Composition drift along an InGaAs growth channel: a two-function model

Trimethylgallium (A) and trimethylindium (B) enter a flat channel in H₂ and are consumed on the floor. Two functions of height are enough to show how their unequal diffusivities shift the Ga/In ratio of the film along the flow. Pause at each "Predict" before reading on.

1. Premises

The channel has height h and the gas has mean velocity v. The height above the floor is hy, with y from 0 to 1, and x is the distance from the start of the absorbing floor.

• The flow is steady and developed, with velocity v·u(y), where u = 6y(1 − y). The mean of u is 1.
• Both precursors are dilute and enter with uniform concentrations c_A0 and c_B0. Temperature and diffusivities are uniform.
• The floor absorbs every arriving molecule, so c = 0 at y = 0. The ceiling is inert, so ∂c/∂y = 0 at y = 1.
• Diffusion along x, thermal diffusion and gas-phase reactions are left out.
• Each absorbed molecule leaves one metal atom in the film.

For either species write θ = c/c₀ and ξ = Dx/(vh²). The transport equation becomes

u(y) ∂θ/∂ξ = ∂²θ/∂y², with θ = 1 at ξ = 0.

Predict: where does D still appear in this problem?

Only inside ξ. Both species therefore share one function θ(y, ξ), read at different values of ξ. The flux into the floor is

J = (D c₀/h) f(ξ), where f = ∂θ/∂y at y = 0.

Integrating the transport equation over y gives a second form of f, the loss of the carried amount:

f = −dβ/dξ, where β = ∫₀¹ u θ dy.

The model below uses this second form, so that what leaves the gas enters the film.

2. Two functions of height

Take θ ≈ a₁(ξ) y + a₂(ξ) y². Both functions vanish at the floor. Multiply the transport equation by y, then by y², and integrate over the height. Integration by parts leaves no boundary term, because the multiplier vanishes at the floor and ∂θ/∂y vanishes at the ceiling. The result is

M da/dξ = −K a,

K = [[1, 1], [1, 4/3]],
M = [[3/10, 1/5], [1/5, 1/7]].

K holds the integrals of products of slopes. M holds the integrals of products of the functions, weighted by u.

Predict: how many decay rates will this model have?

Two. Setting a ∝ exp(−λξ) requires det(K − λM) = 0, which is

λ²/350 − λ/7 + 1/3 = 0,

λ₁ = 25 − 5√(61/3) = 2.4538,
λ₂ = 25 + 5√(61/3) = 47.546.

3. The inlet and the flux

The inlet value θ = 1 is projected onto the two functions by requiring that the error, weighted by u, be orthogonal to y and y². This gives M a(0) = b with b = (1/2, 3/10), so a(0) = (4, −7/2).

In the model β = b·a, a sum of two exponentials:

β = B₁ exp(−λ₁ξ) + B₂ exp(−λ₂ξ).

Its starting value and starting slope fix the weights:

B₁ + B₂ = b·a(0) = 19/20,
λ₁B₁ + λ₂B₂ = a(0)·K a(0) = 13/3.

Hence

B₁ = (19λ₂/20 − 13/3)/(λ₂ − λ₁) = 0.9056,
B₂ = (13/3 − 19λ₁/20)/(λ₂ − λ₁) = 0.0444,

f(ξ) = λ₁B₁ exp(−λ₁ξ) + λ₂B₂ exp(−λ₂ξ).

The sum 19/20 differs from the true inlet value 1 because two functions that vanish at the floor cannot reproduce a uniform profile.

Predict: will this error in the weights spoil the far-downstream ratio of the two fluxes?

It will not. At every x the model gives

J_A/J_B = (D_A c_A0/(D_B c_B0)) · f(ξ_A)/f(ξ_B).

Once (λ₂ − λ₁)ξ is much larger than 1 for both species, the slow exponential remains. Its weight λ₁B₁ is common to both and cancels:

J_A/J_B → (D_A c_A0/(D_B c_B0)) exp[−λ₁(D_A − D_B)x/(vh²)].

4. Comparison with the full channel

Without the restriction to two functions, θ is a sum of modes φₙ(y) exp(−λₙξ) that obey

φ″ + 6λy(1 − y)φ = 0, φ(0) = 0, φ′(1) = 0.

The mode weights again depend on the common inlet profile and not on D. The same cancellation therefore gives the general law

J_A/J_B → (D_A c_A0/(D_B c_B0)) exp[−Λ(D_A − D_B)x/(vh²)],

where Λ = 2.4304 is the lowest eigenvalue of the full problem.

Predict: should λ₁ lie above or below Λ?

Above. The lowest eigenvalue is the minimum of ∫φ′² dy / ∫uφ² dy over all functions that vanish at the floor. Searching a smaller set cannot lower that minimum. Here λ₁ exceeds Λ by 0.96 %. The model thus has exactly the form of the general law, with a slightly different decay constant.

5. Numbers for an InGaAs channel

Take h = 2 cm and v = 1 m/s, with an indium share s = 0.53 of the metal precursor at the inlet. The diffusivities are assumed: D_A = 10 cm²/s for trimethylgallium and D_B = 9 cm²/s for trimethylindium. The numbers below therefore belong to this model system.

Let r be the Ga/In ratio of the film divided by that of the feed:

r = (J_A/J_B)/(c_A0/c_B0).

The indium share of the metal atoms in the film is then 1/[1 + r(1 − s)/s].

Predict: is the film richer or poorer in gallium than the feed near the inlet?

Richer. As x → 0, f(ξ_A)/f(ξ_B) → 1 in the model, so r → D_A/D_B = 1.111. Far downstream, where the slow exponential alone remains, r falls with x because D_A > D_B.

At x = 1 cm
  r, both exponentials: 1.074
  r, slow exponential alone: 1.104
  indium share, both exponentials: 0.5122

At x = 10 cm
  r, both exponentials: 1.045
  r, slow exponential alone: 1.045
  r, general law: 1.046
  indium share, both exponentials: 0.5190

At x = 40 cm
  r, both exponentials: 0.8693
  r, slow exponential alone: 0.8693
  r, general law: 0.8714
  indium share, both exponentials: 0.5647

At the first position the fast exponential still contributes. For indium its share relative to the slow one is (λ₂B₂/λ₁B₁) exp[−(λ₂ − λ₁)ξ_B] = 0.34. The far-downstream form does not yet apply there.

6. Where the film matches the feed

Predict: at what distance does r pass through 1?

Set the far-downstream form of r equal to 1 and take the logarithm:

x* = vh² ln(D_A/D_B)/[λ₁(D_A − D_B)].

The model gives x* = 17.18 cm. Replacing λ₁ by Λ gives 17.34 cm. In the far-downstream law the film is enriched in the faster diffuser before x* and depleted in it beyond x*.

Near the inlet the curve with both exponentials dips below that of the slow exponential alone; farther downstream the two merge and pass through r = 1 together at x*. Plotted is the model's r against x, with h = 2 cm, v = 1 m/s, D_A = 10 cm²/s and D_B = 9 cm²/s held fixed.

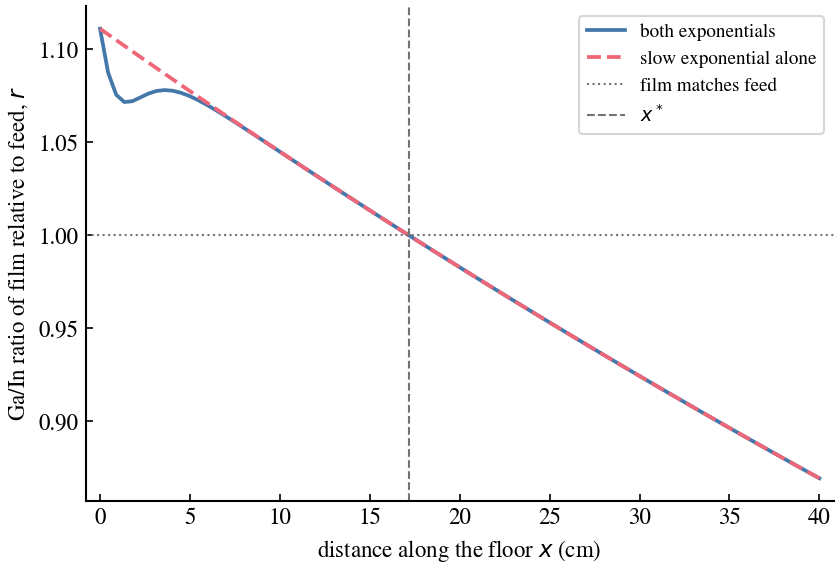

Last prediction: what happens to x* if v is doubled while h and both diffusivities stay fixed?

It doubles. The slope of the drift, d ln(J_A/J_B)/dx = −Λ(D_A − D_B)/(vh²), is halved at the same time. The prefactor D_A c_A0/(D_B c_B0) does not change, so faster flow stretches the drift along the channel without removing it.